\section{Ions above the removal threshold after charge exchange}

\subsection*{Model and dimensionless groups}

A static planar sheath extends from its edge at $x=0$ to a surface at $x=s$. The potential drop from the edge is prescribed by the Child law,
\begin{equation}
\phi(x)=V\left(\frac{x}{s}\right)^{4/3},\qquad
J=\frac{4\varepsilon_0}{9}\sqrt{\frac{2e}{M}}\,\frac{V^{3/2}}{s^2},
\label{eq:child}
\end{equation}
for ions of charge $e$, mass $M$ and current density $J$. We take these relations to be unchanged by collisions. Ions enter at rest, and there is no ionisation in the sheath. Each charge exchange replaces an ion by one at rest, so the ion flux is conserved; the fast neutrals are not counted. The mean free path $L=k_BT/(p\sigma)$ is constant, with $p$ and $T$ the gas pressure and temperature and $\sigma$ the cross section.

Let $F$ be the fraction of the ion flux that arrives with energy above a threshold $E$. It depends on five quantities, $s$, $L$, $eV$, $E$ and $M$, with three independent dimensions, and hence on two groups:
\begin{equation}
\kappa=\frac{s}{L}=\frac{p\sigma s}{k_BT},\qquad \eta=\frac{E}{eV}.
\end{equation}
At given $s$ and $L$ the mass drops out.

An ion whose last exchange occurs at $x$ arrives with energy $eV[1-(x/s)^{4/3}]$. This exceeds $E$ if $x<x_E=s(1-\eta)^{3/4}$. With constant $L$ the exchanges form a Poisson process in position, so the probability that none occurs between $x_E$ and $s$ is $\exp[-(s-x_E)/L]$. Therefore
\begin{equation}
F=\exp[-\kappa g(\eta)],\qquad g(\eta)=1-(1-\eta)^{3/4},\qquad 0\le\eta<1.
\label{eq:F}
\end{equation}
The uncollided fraction $\exp(-\kappa)$ arrives at $eV$, and $F=0$ for $\eta\ge1$.

\subsection*{Low and high thresholds}

For $\eta\ll1$ the binomial series gives $g=3\eta/4+3\eta^2/32+O(\eta^3)$, so
\begin{equation}
\ln F=-\frac{E}{E_0}\left[1+\frac{\eta}{8}+O(\eta^2)\right],\qquad
E_0=\frac{4eV}{3\kappa}=eL\,\phi'(s).
\label{eq:low}
\end{equation}
The scale $E_0$ is the energy gained over one mean free path in the field at the surface.

Near the top of the distribution put $\delta=1-\eta$. For $\kappa\delta^{3/4}\ll1$,
\begin{equation}
F=\exp(-\kappa)\left[1+\kappa\delta^{3/4}+O(\kappa^2\delta^{3/2})\right].
\end{equation}
The correction counts ions created near the sheath edge. By Eq.~\eqref{eq:F}, collided and uncollided ions contribute equally at $\delta=(\ln2/\kappa)^{4/3}$, provided $\kappa>\ln2$.

\subsection*{Few and many collisions}

For $\kappa\ll1$, $F=1-\kappa g+O(\kappa^2)$: the loss is linear in pressure at fixed width. For $\kappa\gg1$ at fixed $z=E/E_0$, substituting $\eta=4z/(3\kappa)$ in Eq.~\eqref{eq:low} gives
\begin{equation}
F=\exp(-z)\left[1-\frac{z^2}{6\kappa}+O(\kappa^{-2})\right].
\end{equation}
The mean arrival energy is $\bar E=\int_0^{eV}F\,dE$. Integrating the two expansions, with $\int_0^1g\,d\eta=3/7$ and $\int_0^\infty z^2\exp(-z)\,dz=2$, yields
\begin{equation}
\bar E\simeq
\begin{cases}
eV\,(1-3\kappa/7), & \kappa\ll1,\\
E_0\,[1-1/(3\kappa)], & \kappa\gg1.
\end{cases}
\end{equation}
The leading terms cross at $\kappa=4/3$.

We define the crossover of $F$ by $\ln F=-1$. At fixed threshold it lies at
\begin{equation}
\kappa_c=\frac{1}{g(\eta)}=\frac{4}{3\eta}-\frac16+O(\eta),\qquad
p_c=\frac{k_BT}{\sigma s\,g(\eta)}.
\end{equation}
A low threshold thus leaves a wide range $1<\kappa<\kappa_c$ in which most ions collide while $F$ stays above $\exp(-1)$. At fixed $\kappa>1$ the crossover energy is $E_c=eV[1-(1-1/\kappa)^{4/3}]$.

\subsection*{Voltage and profile}

Let $w=eV/E>1$, with $E$ and $L$ fixed. At fixed width, Eq.~\eqref{eq:low} gives $-\ln F\simeq3\kappa/(4w)$ for $w\gg1$. At fixed current density, Eq.~\eqref{eq:child} gives $s\propto V^{3/4}$ instead. Then $\kappa=\kappa_Ew^{3/4}$ with constant $\kappa_E$, and
\begin{equation}
-\ln F=\kappa_E\left[w^{3/4}-(w-1)^{3/4}\right]
=\frac{3\kappa_E}{4w^{1/4}}\left[1+\frac{1}{8w}+O(w^{-2})\right].
\end{equation}
As the voltage passes $E/e$, $F$ jumps from zero to $\exp(-\kappa_E)$. The loss $1-F$ then falls asymptotically as $V^{-1/4}$, against $V^{-1}$ at fixed width.

To find the sensitivity to the profile, suppose instead that the mean ion speed $v$ is set by the local field and $L$. Dimensional analysis gives $v\propto(eL\phi'/M)^{1/2}$. Poisson's equation $\varepsilon_0\phi''=J/v$, with zero field at the edge, then gives $(\phi')^{3/2}\propto x$ and $\phi=V(x/s)^{5/3}$. The last-exchange argument now yields
\begin{equation}
\tilde F=\exp\left\{-\kappa\left[1-(1-\eta)^{3/5}\right]\right\}.
\end{equation}
At equal $\kappa$ and $0<\eta<1$, $\tilde F>F$, and $\ln\tilde F/\ln F\to4/5$ as $\eta\to0$.

\subsection*{Krypton ions in krypton}

Consider a model of Kr$^+$ in Kr at 30 mTorr and 100 V, with assumed values $T=300$ K, $\sigma=0.5$ nm$^2$, $s=5$ mm and $E=30$ eV. For this model $L=2.07$ mm, $\kappa=2.41$ and $E_0=55.2$ eV. The fraction above threshold is $F=0.567$, while the uncollided fraction is 0.0894.

The crossovers lie at $\kappa_c=4.26$, $p_c=52.9$ mTorr and $E_c=51.0$ eV, so the setting falls in the range $1<\kappa<\kappa_c$. Doubling the voltage raises $F$ to 0.758 at fixed width and to 0.628 at fixed current density. Varying the pressure at the original width and voltage gives the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ (mTorr) & $\kappa$ & $F$ & $\exp(-E/E_0)$ & $\tilde F$ & $\bar E$ (eV)\\
\hline
3 & 0.241 & 0.945 & 0.947 & 0.955 & 90.4\\
30 & 2.41 & 0.567 & 0.581 & 0.628 & 43.2\\
300 & 24.1 & 0.00346 & 0.00438 & 0.00955 & 5.44\\
\hline
\end{tabular}
\end{center}

Since $\ln F\propto p$ at fixed width and voltage, each tenfold rise in pressure raises $F$ to its tenth power.

Compared with a sheath of fixed width, one of fixed current density gains much less in $F$ from a higher voltage, because it widens as $V^{3/4}$. The figure shows $-\ln F$, which approaches the loss $1-F$ when small, against $V$ at 30 mTorr and $E=30$ eV, with both sheaths having $s=5$ mm at the reference voltage of 100 V, where the curves cross. Within a few times the threshold voltage $E/e$ the curves come close to their asymptotes, which fall as $V^{-1}$ at fixed width and only as $V^{-1/4}$ at fixed current density.

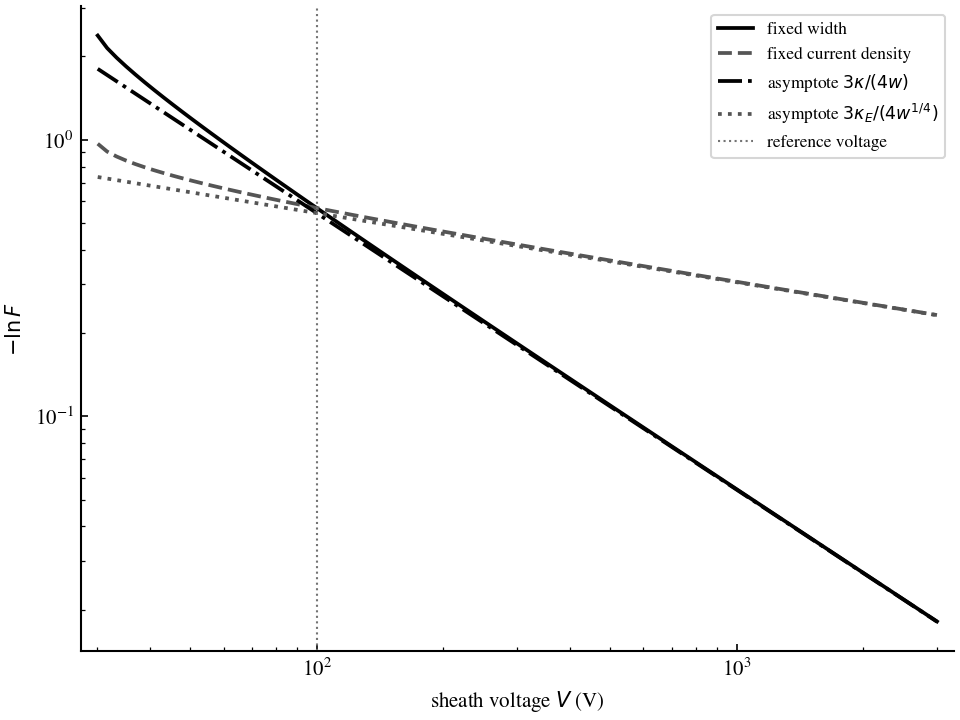

